\section*{Splitting of the $R$ lines by the trigonal field and spin--orbit coupling}

\subsection*{Model and conventions}

I consider three electrons in the $t_{2g}$ shell of an octahedral centre. The $e_g$ orbitals are left out of the model and the nuclei are held fixed. The axes $x,y,z$, also numbered $1,2,3$, are the fourfold axes of the octahedron. The real $d$ orbitals $|1\rangle,|2\rangle,|3\rangle$ have the forms $yz$, $zx$, $xy$ with a common radial factor. A distortion along the axis $Z$, of direction $(1,1,1)/\sqrt3$, lowers the site symmetry to $D_{3d}$.

Angular momenta are in units of $\hbar$, and energies are expressed as wavenumbers. All states are even, so I drop $g$ from the term symbols. The indices $p,q,r$ label orbitals freely, whereas $(a,b,c)$ is a cyclic permutation of $(1,2,3)$, and $\sum_{\rm cyc}$ runs over the three such permutations. The operator $d^\dagger_{p\mu}$ creates an electron of spin $\mu$ in orbital $p$, and $\sigma^c$ is the Pauli matrix for axis $c$.

The Hamiltonian is $H=H_0+V$. Here $H_0$ is the electron repulsion, of cubic symmetry, and $V$ is the sum over the electrons of the trigonal field and of an isotropic spin--orbit coupling $\zeta\,\mathbf L\cdot\mathbf s$ with $\zeta>0$. By the $R$ lines I mean the transitions between the ${}^2E$ term and the ${}^4A_2$ ground term. I want their separation, with its sign, to lowest order in $V$.

\subsection*{Problem 1. The one-electron perturbation}

Write $V$ in the basis of the three orbitals. Relate the trigonal parameter $K$, defined as the shift of the doubly degenerate orbital level, to the splitting $v=\varepsilon(a_1)-\varepsilon(e)$ of the shell.

\paragraph{Solution.}
The group $D_{3d}$ contains every permutation of the three axes, and these permute the orbitals without changes of sign. A real potential of this symmetry therefore has three equal diagonal elements and six equal off-diagonal ones. I discard the diagonal, which shifts all states alike, and call the off-diagonal element $-K$. The combination $(|1\rangle+|2\rangle+|3\rangle)/\sqrt3$, of symmetry $a_1$, then has as its energy twice that element, $2(-K)$. The two combinations orthogonal to it, of symmetry $e$, have energy $+K$, as the definition requires. Hence
\begin{equation}
v=-3K,\qquad K=-\frac v3 .
\label{eq:Kv}
\end{equation}

For the spin--orbit part I apply $L_z=-\mathrm i(x\partial_y-y\partial_x)$ to the orbitals. It turns $yz$ into $-\mathrm i\,zx$ and $zx$ into $\mathrm i\,yz$, and it takes $xy$ out of the shell. Thus $\langle1|L_z|2\rangle=\mathrm i$, and cyclic permutation gives $\langle a|L_c|b\rangle=\mathrm i$. With $\mathbf s=\boldsymbol\sigma/2$ the perturbation is
\begin{equation}
V=\sum_{p\ne q}\sum_{\mu\nu}d^\dagger_{p\mu}(V_{pq})_{\mu\nu}\,d_{q\nu},
\label{eq:V}
\end{equation}
where the spin matrices are
\begin{equation}
V_{ab}=-K+\frac{\mathrm i\zeta}{2}\sigma^c,\qquad
V_{ba}=-K-\frac{\mathrm i\zeta}{2}\sigma^c .
\label{eq:Vab}
\end{equation}
Every term of $V$ moves one electron to a different orbital.

\subsection*{Problem 2. The terms of $t_{2g}^3$}

Let $n_p$ and $\mathbf s_p$ be the occupation and spin of orbital $p$, and let $P_p^\dagger=d^\dagger_{p\uparrow}d^\dagger_{p\downarrow}$. Find the terms of
\begin{equation}
\begin{split}
H_0={}&U\sum_p n_{p\uparrow}n_{p\downarrow}+J'\sum_{p\ne q}P_p^\dagger P_q\\
&+\sum_{p<q}\Bigl[U'n_pn_q-\frac{J}{2}\bigl(n_pn_q+4\,\mathbf s_p\cdot\mathbf s_q\bigr)\Bigr],
\end{split}
\label{eq:H0}
\end{equation}
with $U,U',J,J'$ taken as four independent effective parameters.

\paragraph{Solution.}
Three electrons in six spin orbitals have twenty states. Since $H_0$ conserves the number of doubly occupied orbitals, I separate them into two sets.

The first set has one electron in each orbital. Its eight states,
\begin{equation}
|\mu_1\mu_2\mu_3\rangle=d^\dagger_{1\mu_1}d^\dagger_{2\mu_2}d^\dagger_{3\mu_3}|0\rangle ,
\end{equation}
are those of three spins $\frac12$, and I call their span the spin space. I write $\mathbf s_p=\boldsymbol\sigma_p/2$ there. For total spin $S$,
\begin{equation}
\sum_{\rm cyc}\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b=2\bigl[S(S+1)-\tfrac{9}{4}\bigr] ,
\label{eq:sum}
\end{equation}
which is $3$ for the quartet and $-3$ for the two doublets. The energy is therefore $3U'-J[S(S+1)-\frac34]$.

A cubic rotation of the orbitals permutes them with signs whose product is $+1$, because $yz\cdot zx\cdot xy=x^2y^2z^2$ is invariant. In the spin space it acts as a permutation of the spins times the fermionic sign of that permutation. The quartet is symmetric in the spins, so it carries the sign representation and is ${}^4A_2$. The doublets carry the two-dimensional representation of the permutations and form ${}^2E$.

The second set consists of the twelve states
\begin{equation}
|p;q\mu\rangle=P_p^\dagger d^\dagger_{q\mu}|0\rangle,\qquad p\ne q .
\end{equation}
Each has diagonal energy $U+2U'-J$, and $J'$ transfers the pair to the empty orbital. The eigenstates are
\begin{equation}
|\pm,c\mu\rangle=\frac{|a;c\mu\rangle\pm|b;c\mu\rangle}{\sqrt2},
\label{eq:T}
\end{equation}
with energies $U+2U'-J\pm J'$. A pair transforms as the square of its orbital. The sum thus transforms as orbital $c$ itself and belongs to ${}^2T_2$. For $c=3$ the difference transforms as $xy(x^2-y^2)$, so the differences belong to ${}^2T_1$.

I shall need three gaps, all of which I take to be positive:
\begin{equation}
\begin{aligned}
G&=E({}^2E)-E({}^4A_2)=3J,\\
\delta&=E({}^2T_1)-E({}^2E)=U-U'-J-J',\\
\Delta&=E({}^2T_2)-E({}^2E)=U-U'-J+J' .
\end{aligned}
\label{eq:gaps}
\end{equation}
They fix $H_0$ up to an additive constant.

\subsection*{Problem 3. First order}

Show that neither the trigonal field nor spin--orbit coupling splits ${}^2E$ in first order.

\paragraph{Solution.}
When $V$ acts on a state with one electron in each orbital, it empties one orbital and fills another. The result lies in the second set and is orthogonal to the whole spin space. Every matrix element of $V$ within the spin space is therefore zero. The four states of ${}^2E$ are neither shifted nor split in first order, and the same holds for ${}^4A_2$. It also follows that $V$ has no element between these two terms, so a second-order splitting has to pass through ${}^2T_1$ or ${}^2T_2$.

\subsection*{Problem 4. The intermediate term}

Find the component in the spin space of $V|\pm,c\mu\rangle$, and decide which of the two orbital triplets couples to ${}^2E$.

\paragraph{Solution.}
I start with $c=3$. To reach the spin space from $|1;3\mu\rangle$, one electron of the pair has to move from orbital 1 to orbital 2, while the electron in orbital 3 stays. The matrix $V_{21}$ is diagonal in spin, with entries $-K\mp\mathrm i\zeta/2$ for spin up and down. This part of $V$ replaces $P_1^\dagger$ by
\begin{equation}
\Bigl(-K-\frac{\mathrm i\zeta}{2}\Bigr)d^\dagger_{2\uparrow}d^\dagger_{1\downarrow}
-\Bigl(-K+\frac{\mathrm i\zeta}{2}\Bigr)d^\dagger_{2\downarrow}d^\dagger_{1\uparrow}.
\end{equation}
For $|2;3\mu\rangle$ the electron moves the other way, and $V_{12}$ replaces $P_2^\dagger$ by
\begin{equation}
\Bigl(-K+\frac{\mathrm i\zeta}{2}\Bigr)d^\dagger_{1\uparrow}d^\dagger_{2\downarrow}
-\Bigl(-K-\frac{\mathrm i\zeta}{2}\Bigr)d^\dagger_{1\downarrow}d^\dagger_{2\uparrow}.
\end{equation}
Anticommuting the operators in the first expression shows that the two are equal. As states of spins 1 and 2, both are
\begin{equation}
-K\bigl(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle\bigr)
+\frac{\mathrm i\zeta}{2}\bigl(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle\bigr).
\end{equation}
The second bracket is $\sigma_1^z$ applied to the first.

Let $|s_{ab},\mu\rangle$ be the normalised state in which spins $a$ and $b$ form the singlet $(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and spin $c$ is $\mu$. Pairs and singlets are invariant under spin rotations, and a cyclic reordering of three fermion operators brings no sign. The calculation therefore carries over to each $c$ if I quantise the spins along that axis. With $\mathcal P$ the projector on the spin space, Eq.~\eqref{eq:T} gives
\begin{equation}
\begin{aligned}
\mathcal PV|-,c\mu\rangle&=0,\\
\mathcal PV|+,c\mu\rangle&=2\Bigl(-K+\frac{\mathrm i\zeta}{2}\sigma_a^c\Bigr)|s_{ab},\mu\rangle .
\end{aligned}
\label{eq:coupling}
\end{equation}
The two paths cancel for ${}^2T_1$ and add for ${}^2T_2$. The trigonal field and spin--orbit coupling both connect ${}^2E$ to ${}^2T_2$, so their amplitudes can interfere.

\subsection*{Problem 5. The terms in $K^2$ and $\zeta^2$}

Construct the second-order Hamiltonian of ${}^2E$. Show that its terms in $K^2$ and $\zeta^2$ shift the level without splitting it, and that ${}^4A_2$ remains unsplit in this order.

\paragraph{Solution.}
Let $w$ be the larger of $|K|$ and $\zeta$. I use degenerate perturbation theory under the premises
\begin{equation}
w\ll\Delta,\qquad \frac{w^2}{\Delta}\ll\delta,\qquad \frac{w^2}{\Delta}\ll G ,
\label{eq:premises}
\end{equation}
so that the shifts of ${}^2E$ are small compared with its distance from every other term. Let $Q$ be the projector on the $S=\frac12$ part of the spin space. All six intermediate states lie higher by $\Delta$, and Eq.~\eqref{eq:coupling} gives
\begin{equation}
\begin{aligned}
H^{(2)}&=-\frac{QWQ}{\Delta},\\
W&=4\sum_{\rm cyc}\Bigl(-K+\frac{\mathrm i\zeta}{2}\sigma_a^c\Bigr)\,\Pi_{ab}\,\Bigl(-K-\frac{\mathrm i\zeta}{2}\sigma_a^c\Bigr).
\end{aligned}
\label{eq:H2}
\end{equation}
The sum over $\mu$ has produced the singlet projector $\Pi_{ab}=(1-\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b)/4$. Multiplying out, I obtain
\begin{equation}
W=K^2W_1+\zeta^2W_2+K\zeta W_3,
\end{equation}
with
\begin{equation}
\begin{aligned}
W_1&=4\sum_{\rm cyc}\Pi_{ab},\\
W_2&=\sum_{\rm cyc}\sigma_a^c\Pi_{ab}\sigma_a^c
=\tfrac14\sum_{\rm cyc}\bigl(1+\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b-2\sigma_a^c\sigma_b^c\bigr),\\
W_3&=\mathrm i\sum_{\rm cyc}[\Pi_{ab},2\sigma_a^c] .
\end{aligned}
\end{equation}
The second form of $W_2$ holds because conjugation with $\sigma_a^c$ reverses the other two components of $\boldsymbol\sigma_a$.

For the doublets, Eq.~\eqref{eq:sum} gives $W_1=3+3=6$. In $W_2$, the product $\sigma_a^c\sigma_b^c$ is the scalar $\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b/3$ plus a spin tensor of rank two. By the Wigner--Eckart theorem that tensor has no elements between states with $S=\frac12$. Hence $QW_2Q=\frac14(3-3+2)Q=\frac12Q$. Both operators are multiples of the identity on ${}^2E$, and together they give the common shift
\begin{equation}
\varepsilon_E=-\frac{6K^2+\zeta^2/2}{\Delta}.
\label{eq:shiftE}
\end{equation}

For the quartet the same $W$ applies, with denominator $G+\Delta$. Each $\Pi_{ab}$ annihilates the quartet, so $W_1$ and $W_3$ have no elements within it. Its states are symmetric in the spins, so in $W_2$ I may replace $\sigma_a^c\sigma_b^c$ by $\sigma_1^c\sigma_2^c$, whose sum over $c$ is $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=1$. Then $W_2$ reduces to $(3+3-2)/4=1$, and all four ground states move by
\begin{equation}
\varepsilon_A=-\frac{\zeta^2}{G+\Delta}.
\label{eq:shiftA}
\end{equation}
In second order the separation of the $R$ lines is thus the splitting of ${}^2E$, and it comes from $W_3$ alone.

\subsection*{Problem 6. The cross term}

Express $QW_3Q$ through the total spin $\mathbf S$ and the operator $\chi=\boldsymbol\sigma_1\cdot(\boldsymbol\sigma_{2}\times\boldsymbol\sigma_{3})$, and find its eigenvalues.

\paragraph{Solution.}
From $\sigma^z\sigma^x=-\sigma^x\sigma^z=\mathrm i\sigma^y$ and $\sigma^z\sigma^y=-\sigma^y\sigma^z=-\mathrm i\sigma^x$ I find
\begin{equation}
\mathrm i\,[\Pi_{12},2\sigma_1^z]=\sigma_1^x\sigma_2^y-\sigma_1^y\sigma_2^x ,
\end{equation}
and therefore
\begin{equation}
W_3=\sum_{\rm cyc}(\boldsymbol\sigma_a\times\boldsymbol\sigma_b)_c .
\end{equation}
Each cross product is a vector under rotations of the total spin. Between states of equal $S$, the projection theorem replaces such a vector $\mathbf A$ by $(\mathbf A\cdot\mathbf S)\,\mathbf S/[S(S+1)]$. The Pauli algebra gives
\begin{equation}
\begin{aligned}
\tfrac12(\boldsymbol\sigma_a\times\boldsymbol\sigma_b)\cdot\boldsymbol\sigma_a&=-\mathrm i\,\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b,\\
\tfrac12(\boldsymbol\sigma_a\times\boldsymbol\sigma_b)\cdot\boldsymbol\sigma_b&=+\mathrm i\,\boldsymbol\sigma_a\cdot\boldsymbol\sigma_b .
\end{aligned}
\end{equation}
These cancel in the scalar product with $\mathbf S$, and the third spin leaves $\chi/2$, the same for all three pairs. With $S(S+1)=\frac34$, each cross product becomes $\frac23\chi\mathbf S$. Each pair contributes a different Cartesian component, so on ${}^2E$
\begin{equation}
QW_3Q=\tfrac23\,\chi\,(S_x+S_y+S_z)=\frac{2}{\sqrt3}\,\chi S_Z .
\label{eq:W3}
\end{equation}

To diagonalise $\chi$, I introduce the cyclic shift $C|\mu_1\mu_2\mu_3\rangle=|\mu_3\mu_1\mu_2\rangle$. Direct application of the Pauli matrices gives
\begin{equation}
\tfrac12\chi|{\downarrow\uparrow\uparrow}\rangle=\mathrm i\bigl(|{\uparrow\downarrow\uparrow}\rangle-|{\uparrow\uparrow\downarrow}\rangle\bigr),
\end{equation}
together with its cyclic permutations. On the three states with one reversed spin this says
\begin{equation}
\tfrac12\chi=\mathrm i\,(C-C^{-1}).
\label{eq:chi}
\end{equation}
Both sides commute with $\mathbf S$, and every multiplet has a member among those three states, so Eq.~\eqref{eq:chi} holds throughout the spin space.

The eigenvalue $C=1$ belongs to the symmetric quartet. The two doublets have $C=\exp(-2\pi\mathrm i\tau/3)$ with $\tau=\pm1$, and hence $\chi=4\sin(2\pi\tau/3)=2\sqrt3\,\tau$. Equation~\eqref{eq:W3} becomes $QW_3Q=4\tau S_Z$, with eigenvalues $\pm2$, each occurring twice. The complete second-order Hamiltonian of ${}^2E$ is
\begin{equation}
H^{(2)}=\varepsilon_E-\frac{4K\zeta}{\Delta}\,\tau S_Z .
\label{eq:Heff}
\end{equation}
Its eigenstates are labelled by $\tau$ and by the spin projection $M=\pm\frac12$ on the trigonal axis.

\subsection*{Problem 7. The labels and the signed splitting}

Under a rotation by $2\pi/3$ about $Z$, the Kramers doublet called $2\bar A$ has the eigenvalue $-1$ twice, and the doublet called $\bar E$ has the eigenvalues $\exp(\mp\mathrm i\pi/3)$. Assign the eigenstates of Eq.~\eqref{eq:Heff} and find $\Lambda=E(2\bar A)-E(\bar E)$.

\paragraph{Solution.}
I take the active rotation that carries the $x$ axis into $y$, $y$ into $z$ and $z$ into $x$. It sends the orbitals $1\to2\to3\to1$. Restoring the order of the creation operators takes an even permutation, so the orbital part of the rotation is the shift $C$. The spin part is $\exp(-2\pi\mathrm iS_Z/3)$. The state $|\tau,M\rangle$ thus acquires the factor
\begin{equation}
\exp\Bigl[-\frac{2\pi\mathrm i}{3}(\tau+M)\Bigr].
\end{equation}
Time reversal changes the sign of each spin, and so of both $\chi$ and $S_Z$. The Kramers partners are therefore $|\tau,M\rangle$ and $|{-\tau},-M\rangle$.

The pair with $\tau M=+\frac12$ has $\tau+M=\pm\frac32$ and rotation eigenvalue $-1$, so it is $2\bar A$. The pair with $\tau M=-\frac12$ has $\tau+M=\pm\frac12$ and is $\bar E$. Measured from the unperturbed ${}^2E$ term, their energies are
\begin{equation}
E(2\bar A)=\varepsilon_E-\frac{2\zeta K}{\Delta},\qquad
E(\bar E)=\varepsilon_E+\frac{2\zeta K}{\Delta}.
\label{eq:levels}
\end{equation}
Subtracting and using Eq.~\eqref{eq:Kv}, I reach the result
\begin{equation}
\boxed{\;\Lambda=-\frac{4K\zeta}{E({}^2T_2)-E({}^2E)}=\frac{4v\zeta}{3\Delta}\;}
\label{eq:result}
\end{equation}
It holds for the configuration $t_{2g}^3$ with fixed nuclei and isotropic spin--orbit coupling, under the premises~\eqref{eq:premises}. If the $a_1$ orbital lies above the $e$ pair, so that $v>0$, then $\bar E$ is the lower doublet. For $v<0$ the lower doublet is $2\bar A$.

\subsection*{Problem 8. The next order}

Show that Eq.~\eqref{eq:result} has no third-order correction, and find the parameters that control the fourth order.

\paragraph{Solution.}
I need the elements of $V$ within the second set. Let $r$ be the empty orbital of $|p;q\mu\rangle$. Either the single electron moves from $q$ to $r$, or one electron of the pair moves from $p$ to $q$. In the second case, reordering the operators gives minus the adjugate of the matrix $V_{qp}$. Taking the adjugate reverses the sign of a Pauli matrix and leaves the identity unchanged, so by Eq.~\eqref{eq:Vab} that adjugate is $V_{pq}$. Thus
\begin{equation}
(1-\mathcal P)V|p;q\mu\rangle=\sum_\nu\Bigl[(V_{rq})_{\nu\mu}|p;r\nu\rangle-(V_{pq})_{\nu\mu}|q;p\nu\rangle\Bigr].
\label{eq:hop}
\end{equation}
I apply this to $|p;q\mu\rangle\pm|r;q\mu\rangle$. The terms with the single electron in $r$ combine to $|p;r\nu\rangle\mp|q;r\nu\rangle$, and those with the single electron in $p$ behave likewise. Sums go into differences and differences into sums. Hence $V$ connects ${}^2T_1$ with ${}^2T_2$ and has no element within either term.

Together with Problem 3 and Eq.~\eqref{eq:coupling}, this shows that every nonzero element of $V$ has ${}^2T_2$ on one side and a different term on the other. The unitary operator that reverses the sign of the six ${}^2T_2$ states therefore leaves $H_0$ unchanged and turns $V$ into $-V$. It also commutes with the threefold rotation. The energies of $2\bar A$ and $\bar E$ are consequently unchanged when $K$ and $\zeta$ change sign together, and all odd orders vanish.

In fourth order the paths run from ${}^2E$ through ${}^2T_2$ to ${}^2T_1$ or ${}^4A_2$, and back through ${}^2T_2$. Their denominators have magnitudes $\Delta^2\delta$ and $\Delta^2G$, and the normalisation of the perturbed state adds a term with denominator $\Delta^3$.

For $K=0$ the four ${}^2E$ states form one irreducible representation, $\Gamma_8$, of the cubic double group. For $\zeta=0$ they form an orbital doublet of $D_{3d}$ times a free spin. The splitting vanishes in both cases, so each order of it contains the factor $K\zeta$. The relative corrections to Eq.~\eqref{eq:result} are therefore of order
\begin{equation}
\frac{w^2}{\Delta\delta},\qquad\frac{w^2}{\Delta G},\qquad\frac{w^2}{\Delta^2},
\label{eq:small}
\end{equation}
which are the quantities made small by the premises~\eqref{eq:premises}. The gap $\delta$ is absent from the leading result, but it enters its range of validity.

\subsection*{Problem 9. A model of Cr$^{3+}$ in MgAl$_2$O$_4$ spinel}

Model the chromium centre as a $t_{2g}^3$ ion on an octahedral site with assumed $D_{3d}$ symmetry. Take the assumed gaps $G=14500$~cm$^{-1}$, $\delta=600$~cm$^{-1}$ and $\Delta=7000$~cm$^{-1}$, and the assumed couplings $\zeta=200$~cm$^{-1}$ and $v=-300$~cm$^{-1}$. All numbers that follow belong to this model and are not measured properties of spinel.

(a) Find the splitting, the order of the doublets and the positions of the lines $R_1$ and $R_2$, where $R_1$ has the lower wavenumber. (b) Compare with the diagonalisation of $H$ in all twenty states. (c) Find the population ratio of the doublets in mutual thermal equilibrium at $T=10$~K. (d) Find what a made-up reading of $8$~cm$^{-1}$ for the line separation would imply about $v$.

\paragraph{Solution.}
(a) Equation~\eqref{eq:Kv} gives $K=100.0$~cm$^{-1}$, so that $w=\zeta$. The largest of the three parameters~\eqref{eq:small} is $w^2/(\Delta\delta)=0.0095$. From Eq.~\eqref{eq:result},
\begin{equation}
\Lambda=\frac{4v\zeta}{3\Delta}=-11.43\ \mathrm{cm}^{-1}.
\end{equation}
The sign is negative, so $R_1$ belongs to $2\bar A$ and $R_2$ to $\bar E$. Equations~\eqref{eq:shiftE} and~\eqref{eq:shiftA} give the common shifts $\varepsilon_E=-11.43$~cm$^{-1}$ and $\varepsilon_A=-1.86$~cm$^{-1}$. The lines lie at $G+\varepsilon_E-\varepsilon_A\mp|\Lambda|/2$, that is, at
\begin{equation}
\tilde\nu(R_1)=14484.7\ \mathrm{cm}^{-1},\qquad
\tilde\nu(R_2)=14496.1\ \mathrm{cm}^{-1}.
\end{equation}

(b) I diagonalise the full matrix of Eqs.~\eqref{eq:V} and~\eqref{eq:H0}. By Eq.~\eqref{eq:gaps} its repulsion parameters are $J=G/3$, $J'=(\Delta-\delta)/2$ and $U-U'=\delta+J+J'$. I label the levels by their eigenvalues under the threefold rotation. The table gives the shifts from the unperturbed terms and the splitting, in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Second order & Diagonalisation\\
\hline
Mean shift of ${}^4A_2$ & $-1.86$ & $-1.86$\\
Shift of $2\bar A$ & $-17.14$ & $-17.42$\\
Shift of $\bar E$ & $-5.71$ & $-5.74$\\
Splitting $\Lambda$ & $-11.43$ & $-11.68$\\
\hline
\end{tabular}
\end{center}

The splitting from the diagonalisation differs from Eq.~\eqref{eq:result} by $2.2$ per cent. Halving both $K$ and $\zeta$ divides the absolute difference by $15.7$, close to the factor $16$ of a fourth-order term. Reducing $\delta$ to a tenth of its value, at fixed $G$ and $\Delta$ and with the original couplings, raises the relative difference to $22$ per cent, in line with the role of $\delta$ found in Problem 8. With the original parameters the ground quartet spreads over $0.00106$~cm$^{-1}$. This is less than a thousandth of $|\Lambda|$, so the separation of the lines equals the splitting of ${}^2E$ to that accuracy.

(c) Both doublets have degeneracy two. With the second-order splitting, the Boltzmann ratio of the upper population to the lower is
\begin{equation}
\frac{N(\bar E)}{N(2\bar A)}=\exp\Bigl(-\frac{hc\,|\Lambda|}{k_{\rm B}T}\Bigr)=0.193,
\end{equation}
where Planck's constant $h$ and the speed of light $c$ convert the wavenumber to an energy, and $k_{\rm B}$ is Boltzmann's constant.

(d) At the assumed $\zeta$ and $\Delta$, inverting Eq.~\eqref{eq:result} for the made-up reading gives
\begin{equation}
|v|=\frac{3\Delta\,|\Lambda|}{4\zeta}=210.0\ \mathrm{cm}^{-1}.
\end{equation}
Reversing the sign of $v$ leaves $\varepsilon_E$ and $\varepsilon_A$ unchanged and exchanges the two energies in Eq.~\eqref{eq:levels}. In second order the two line positions therefore determine the magnitude of the trigonal field and leave its sign open. The sign follows from the symmetry of the lower doublet: $v$ is negative if $R_1$ belongs to $2\bar A$, and positive if it belongs to $\bar E$.

The two doublets cross at $v=0$ in the figure, which shows the second-order energies of Eq.~\eqref{eq:levels} against $v$ at $\zeta=200$~cm$^{-1}$ and $\Delta=7000$~cm$^{-1}$. Their separation grows linearly with $|v|$, while their mean $\varepsilon_E$ falls quadratically. Each doublet's curve is the mirror image of the other's, so the assumed $v=-300$~cm$^{-1}$ and its opposite give the same pair of energies, with $2\bar A$ lower for negative $v$ and $\bar E$ lower for positive $v$.

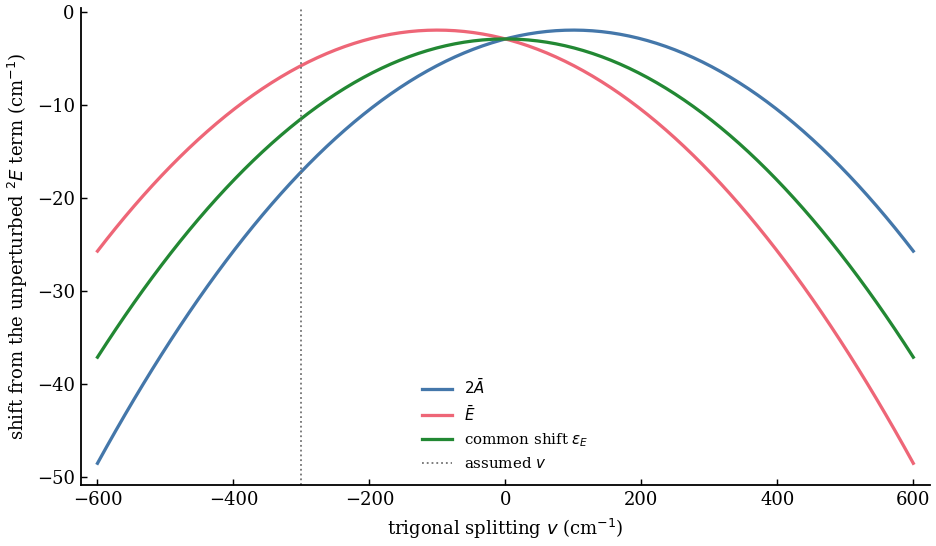

